# The microcanonical ensemble of a cluster at fixed angular momentum

An isolated cluster conserves its energy, its linear momentum and its angular momentum. We integrate over the atomic momenta under these constraints to find the statistical weight of each geometry. From that weight we derive the temperature, and then evaluate it for a rotating model of (NaCl)₄.

## 1. Premises

1. The cluster consists of $N\ge3$ classical point atoms with masses $m_i$, positions $\mathbf r_i$ and momenta $\mathbf p_i$. The total mass is $M$.
2. The potential energy $U$ is bounded below and unchanged by translations and rotations. The energy $E$, the momentum $\mathbf P=\sum_i\mathbf p_i$ and the angular momentum $\mathbf L$ are therefore conserved.
3. We use a non-rotating frame with $\mathbf P=0$ and the centre of mass at $\mathbf R=\sum_i m_i\mathbf r_i/M=0$. All three components of $\mathbf L$ are fixed.
4. The geometries lie in a closed, bounded region $D$ that defines the intact cluster. This region is independent of $E$, is unchanged by rotations and contains no collinear geometry.
5. All phase-space points that meet these constraints have equal statistical weight.

The density of states is then

$$
\Omega(E,\mathbf L)=\int_D d^{3N}r\,\delta(\mathbf R)\int d^{3N}p\;\delta(\mathbf P)\,\delta\Big(\mathbf L-\sum_i\mathbf r_i\times\mathbf p_i\Big)\,\delta\Big(E-U-\sum_i\frac{p_i^2}{2m_i}\Big). \tag{1}
$$

We omit constant factors, such as powers of Planck's constant, because they cancel from averages and temperatures.

Each geometry has an instantaneous inertia tensor

$$
I_{\alpha\beta}=\sum_i m_i\left(r_i^2\,\delta_{\alpha\beta}-r_{i\alpha}r_{i\beta}\right),
$$

where Greek indices run over $x,y,z$. For any vector $\mathbf v\ne0$, the form $\mathbf v\cdot\mathsf I\,\mathbf v=\sum_i m_i|\mathbf v\times\mathbf r_i|^2$ is positive unless all atoms lie on one line. By premise 4, $\mathsf I$ can therefore be inverted throughout $D$.

## 2. Write the constraints as projections

Hold the geometry fixed and collect the mass-weighted momenta $\mathbf y_i=\mathbf p_i/\sqrt{m_i}$ into one vector $y$ with $3N$ components. The kinetic energy becomes $|y|^2/2$, and $d^{3N}p=\prod_i m_i^{3/2}\,d^{3N}y$.

Let $\mathbf e_\alpha$ be the Cartesian unit vectors. Define six vectors with $3N$ components through their entries for atom $i$:

$$
(a_\alpha)_i=\sqrt{m_i}\,\mathbf e_\alpha,\qquad (b_\alpha)_i=\sqrt{m_i}\,\mathbf e_\alpha\times\mathbf r_i .
$$

Since $\mathbf e_\alpha\cdot(\mathbf r_i\times\mathbf p_i)=\mathbf p_i\cdot(\mathbf e_\alpha\times\mathbf r_i)$, the momentum constraints read $a_\alpha\cdot y=0$ and $b_\alpha\cdot y=L_\alpha$. The scalar products of the six vectors are

$$
a_\alpha\cdot a_\beta=M\delta_{\alpha\beta},\qquad
a_\alpha\cdot b_\beta=M\,\mathbf e_\alpha\cdot(\mathbf e_\beta\times\mathbf R)=0,
$$

$$
b_\alpha\cdot b_\beta=\sum_i m_i(\mathbf e_\alpha\times\mathbf r_i)\cdot(\mathbf e_\beta\times\mathbf r_i)=I_{\alpha\beta}.
$$

Stack the six vectors as the rows of a matrix $\mathsf C$. The constraints become $\mathsf Cy=c$ with $c=(0,\mathbf L)$, and the scalar products form the matrix

$$
\mathsf G=\mathsf C\mathsf C^{T}=\begin{pmatrix}M\,\mathbb 1&0\\0&\mathsf I\end{pmatrix},\qquad \det\mathsf G=M^3\det\mathsf I. \tag{2}
$$

This determinant is positive, so the six constraints are independent.

## 3. Integrate over the momenta

Choose an orthonormal basis whose first six vectors span the rows of $\mathsf C$, and call the coordinates along them $z$. The remaining

$$
s=3N-6
$$

coordinates, called $q$, do not enter the constraints. Hence $\mathsf Cy=\mathsf Az$ with a square matrix $\mathsf A$ that obeys $\mathsf A\mathsf A^T=\mathsf G$. The change of basis has unit Jacobian, and the six momentum delta functions give

$$
\int d^6z\;\delta(\mathsf Az-c)=\frac1{|\det\mathsf A|}=\frac1{\sqrt{M^3\det\mathsf I}}. \tag{3}
$$

They also fix $z=\mathsf A^{-1}c$, so that

$$
|z|^2=c^T\mathsf G^{-1}c=\mathbf L\cdot\mathsf I^{-1}\mathbf L .
$$

This part of $y$ equals $\sum_\alpha\omega_\alpha b_\alpha$ with $\boldsymbol\omega=\mathsf I^{-1}\mathbf L$. It describes the rigid rotation $\mathbf p_i=m_i\,\boldsymbol\omega\times\mathbf r_i$. The perpendicular part carries neither linear nor angular momentum, and we call its energy $K=|q|^2/2$ the vibrational kinetic energy.

Because the two parts are perpendicular, the energy has no cross term:

$$
E=K+U_L,\qquad U_L=U+\tfrac12\,\mathbf L\cdot\mathsf I^{-1}\mathbf L. \tag{4}
$$

The function $U_L$ is the **effective potential**.

The integral over $q$ is done in spherical coordinates. A sphere of radius $\rho$ in $s$ dimensions has area $2\pi^{s/2}\rho^{s-1}/\Gamma(s/2)$, where $\Gamma$ is the gamma function. For $K=E-U_L>0$, the energy delta function selects the radius with $\rho^2/2=K$ and contributes a factor $1/\rho$:

$$
\int d^sq\;\delta\big(K-\tfrac12|q|^2\big)=\frac{2\pi^{s/2}}{\Gamma(s/2)}\,\rho^{s-2}=\frac{(2\pi)^{s/2}}{\Gamma(s/2)}K^{s/2-1}. \tag{5}
$$

For $K<0$ the integral vanishes. Inserting (3) and (5) into (1) gives

$$
\Omega=\frac{(2\pi)^{s/2}\prod_i m_i^{3/2}}{\Gamma(s/2)\,M^{3/2}}\int_D d^{3N}r\,\delta(\mathbf R)\,w,
$$

with the **configurational weight**

$$
\boxed{\,w=(\det\mathsf I)^{-1/2}\Big[E-U-\tfrac12\,\mathbf L\cdot\mathsf I^{-1}\mathbf L\Big]^{(3N-6)/2-1}} \tag{6}
$$

where the bracket is positive, and $w=0$ elsewhere. Averages $\langle\cdots\rangle$ of functions of the geometry are taken with this weight. The determinant comes from the constraint (3), so it remains present at $\mathbf L=0$.

## 4. Obtain the temperature

Let $\Phi(E,\mathbf L)$ be the integral of $\Omega$ over all energies up to $E$. We adopt the entropy $S=k_B\ln\Phi$, with Boltzmann's constant $k_B$. The definition $1/T=(\partial S/\partial E)_{\mathbf L}$ then gives $k_BT=\Phi/\Omega$.

Integration over energy turns $K^{s/2-1}$ into $(2/s)K^{s/2}$, which multiplies $w$ by $(2/s)K$. Therefore $\Phi=(2/s)\langle K\rangle\,\Omega$, and

$$
\boxed{\,\langle K\rangle=\tfrac12(3N-6)\,k_BT\,} \tag{7}
$$

This holds for any potential that meets the premises, harmonic or not.

The alternative entropy $k_B\ln\Omega$ defines a different temperature $T_\Omega$. Since $s\ge3$, the weight vanishes at $K=0$, and differentiation produces no boundary term:

$$
\frac1{k_BT_\Omega}=\frac{\partial\ln\Omega}{\partial E}=\Big(\frac s2-1\Big)\Big\langle\frac1K\Big\rangle. \tag{8}
$$

## 5. Numerical illustration: rotating (NaCl)₄

### The model at rest

Place eight ions with alternating charges $\sigma_ie$, where $\sigma_i=\pm1$, on the corners of a cube, so that $N=8$ and $s$ = 18. The given masses are 22.99 amu for Na and 35.45 amu for Cl. We assume the pair energy

$$
\frac{\sigma_i\sigma_j\,\kappa}{r_{ij}}+\frac{B}{r_{ij}^{\nu}},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0},
$$

with the same $B$ for all pairs. The assumed exponent $\nu$ is 8 and the assumed equilibrium edge $d$ is 2.6 Å. All results below belong to this model.

Summing over the twelve edges, twelve face diagonals and four body diagonals gives the energy of the cube:

$$
U_0=-\frac{\lambda_1\kappa}{d}+\frac{\lambda_2B}{d^\nu},\qquad
\lambda_1=12-\frac{12}{\sqrt2}+\frac4{\sqrt3},\qquad
\lambda_2=12+\frac{12}{2^{\nu/2}}+\frac4{3^{\nu/2}} .
$$

By symmetry the forces on all ions are radial and equal in size. They vanish when $\partial U_0/\partial d=0$, which fixes $B=\lambda_1\kappa d^{\nu-1}/(\nu\lambda_2)$ and gives $U_0$ = −28.2 eV.

Let $\mathsf F$ be the $3N\times3N$ matrix of second derivatives of $U$ at the cube. Diagonalisation gives six zero eigenvalues, for the rigid motions, and $s$ positive ones, the smallest being 21.0 N/m. The cube is therefore a local minimum.

Each species forms a regular tetrahedron, so the inertia tensor is isotropic, with moment $I_0=2(m_{\rm Na}+m_{\rm Cl})d^2$ = 1.31 × 10⁻⁴⁴ kg m². We take $L$ = 500 $\hbar$, for which the rigid rotational energy $L^2/2I_0$ is 0.661 eV.

### Centrifugal distortion

Let $\mathbf n$ be the direction of $\mathbf L$ in axes along the cube edges, and let $\omega=L/I_0$. Small displacements $\mathbf u_i$ change $\mathsf I^{-1}$ by $-\mathsf I^{-1}\,\delta\mathsf I\,\mathsf I^{-1}$. The rotational energy thus changes by

$$
-\tfrac12\,\boldsymbol\omega\cdot\delta\mathsf I\,\boldsymbol\omega=-\sum_i\mathbf f_i\cdot\mathbf u_i,\qquad
\mathbf f_i=m_i\omega^2\big[\mathbf r_i-(\mathbf n\cdot\mathbf r_i)\,\mathbf n\big].
$$

These centrifugal forces have zero sum because $\mathbf R=0$, and zero torque because $\mathsf I$ is isotropic. The equation $\mathsf Fu=f$ can therefore be solved, and its solution minimises $\tfrac12u\cdot\mathsf Fu-f\cdot u$. Since $u$ is of order $L^2$, the minimum of the effective potential through order $L^4$ is

$$
U_L^{\min}(\mathbf n)=U_0+\frac{L^2}{2I_0}-\Delta(\mathbf n),\qquad \Delta=\tfrac12\,f\cdot u. \tag{9}
$$

For rotation about an axis parallel to an edge, the solution gives $\Delta_{001}$ = 7.46 meV. The distance from the axis grows by 0.67 % for Na and by 1.4 % for Cl. For rotation about a body diagonal it gives $\Delta_{111}$ = 12.3 meV.

These two values determine $\Delta$ for every direction, because $\Delta$ is an even quartic polynomial in $\mathbf n$ with tetrahedral symmetry:

$$
\Delta(\mathbf n)=\Delta_{001}+3(\Delta_{111}-\Delta_{001})\,(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2).
$$

The last bracket averages to $1/5$ over the sphere. With an overbar for this average, $\bar\Delta=(2\Delta_{001}+3\Delta_{111})/5$ = 10.4 meV.

The distortion also changes the factor $(\det\mathsf I)^{-1/2}$, to first order by the fraction

$$
-\frac{\operatorname{tr}\delta\mathsf I}{2I_0}=-\frac2{I_0}\sum_i m_i\,\mathbf r_i\cdot\mathbf u_i ,
$$

which is −1.9 %. This fraction is a quadratic form in $\mathbf n$ with tetrahedral symmetry, so it is the same for all directions.

### Temperature

We now add a harmonic premise. For each $\mathbf n$, we take $U_L=U_L^{\min}+|\xi|^2/2$ in $s$ scaled normal coordinates $\xi$, and treat $\det\mathsf I$ and the Jacobian of these coordinates as constants. The region $D$ contains the energetically allowed part of this one well.

Integrating over cluster orientations at fixed $\mathbf L$ amounts to averaging over $\mathbf n$. With $\epsilon=E-U_0-L^2/2I_0$, rescaling $\xi$ by $\sqrt{\epsilon+\Delta}$ gives

$$
\Phi\propto\overline{\int d^s\xi\,\big(\epsilon+\Delta-\tfrac12|\xi|^2\big)^{s/2}}\;\propto\;\overline{(\epsilon+\Delta)^s},
$$

where the integral covers the region in which its bracket is positive. To first order in $\Delta/\epsilon$, the last average is $(\epsilon+\bar\Delta)^s$. Differentiating with respect to $E$ and using (7) gives

$$
k_BT=\frac{\epsilon+\bar\Delta}{s},\qquad k_BT_\Omega=\frac{\epsilon+\bar\Delta}{s-1},\qquad \langle K\rangle=\frac{\epsilon+\bar\Delta}{2}. \tag{10}
$$

For a given excitation energy $E-U_0$ of 1.2 eV, the model yields:

| Case | $\epsilon+\bar\Delta$ (eV) | $\langle K\rangle$ (eV) | $T$ (K) | $T_\Omega$ (K) |
|---|---|---|---|---|
| No rotation | 1.200 | 0.600 | 774 | 819 |
| Rotation, $\Delta$ set to zero | 0.539 | 0.269 | 347 | 368 |
| Rotation with distortion | 0.549 | 0.275 | 354 | 375 |

At the same total energy, rigid rotation lowers $T$ by 426 K. Centrifugal distortion returns 10.4 meV to the vibrations and raises $T$ again by 6.7 K.

Rigid rotation and rotation with distortion are compared in the plot, which shows the temperatures (10) against $L$ at a fixed excitation energy of 1.2 eV. Rigid rotation lowers $T$ by an amount proportional to $L^2$, while the energy $\bar\Delta$ returned by the distortion grows as $L^4$, so the two curves for $T$ separate only at large $L$. The alternative temperature $T_\Omega$ lies above $T$ by the factor $s/(s-1)$, which at $L$ = 500 $\hbar$ is still a larger effect than the distortion.

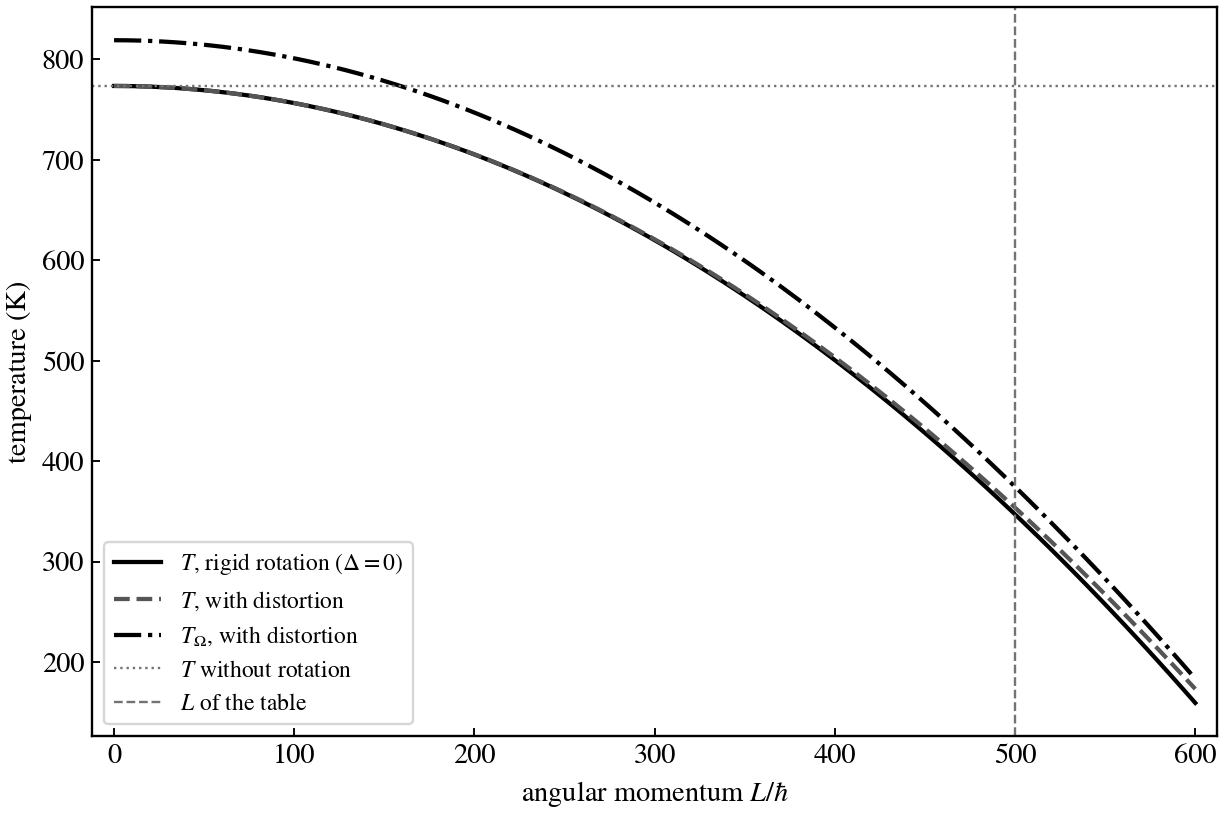

